In the nearest-neighbour Gupta model, an atom is held in a metal by a band term and kept from its neighbours by a shorter-ranged repulsion. Consider one atom in a static crystal with rough copper parameters, while the whole lattice is dilated uniformly until its atoms are free. The neighbour distance $r$, in units of its equilibrium value $r_0$, is $x$. The atom starts at the black dot, where the two terms in the slope of its energy $E$ balance.

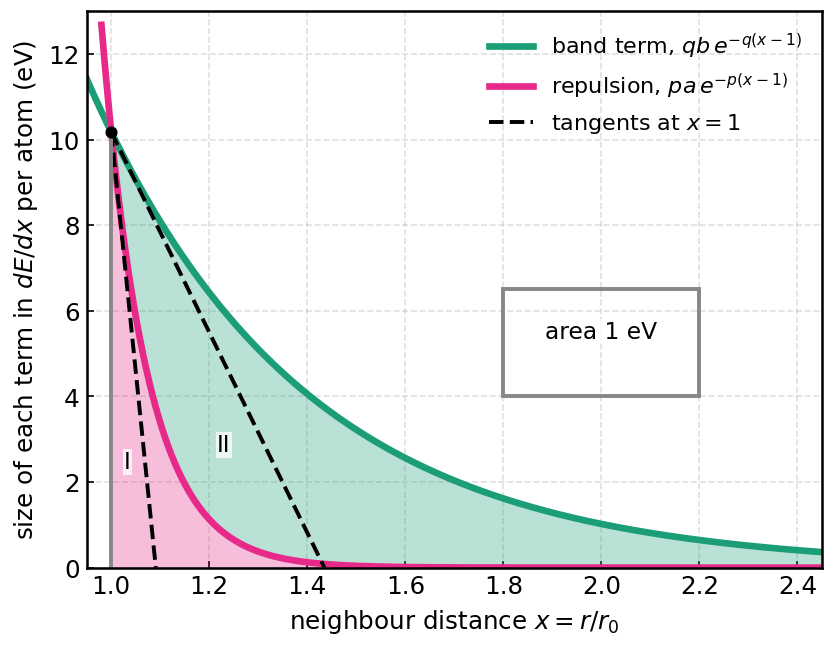

As the neighbours recede, the repulsion gives back energy equal to area I, while the band term costs areas I and II together. Area II, continued to infinite distance, is therefore the cohesive energy.

The dashed tangents measure these areas. The full area under a decaying exponential is its starting height times the distance its tangent takes to reach zero. For the repulsion this gives $10.2\ \text{eV}\times0.09\approx0.9$ eV. The same product for the band term, less this amount, leaves about 3.5 eV.

An exponential keeps its decay length, so the shallower tangent's run also prices the rest of the journey. Multiplied by the teal height at $x=1.4$, where repulsion has nearly vanished, it gives about 1.8 eV. With its neighbours already 40% farther away, the atom still has half its cohesive energy to pay.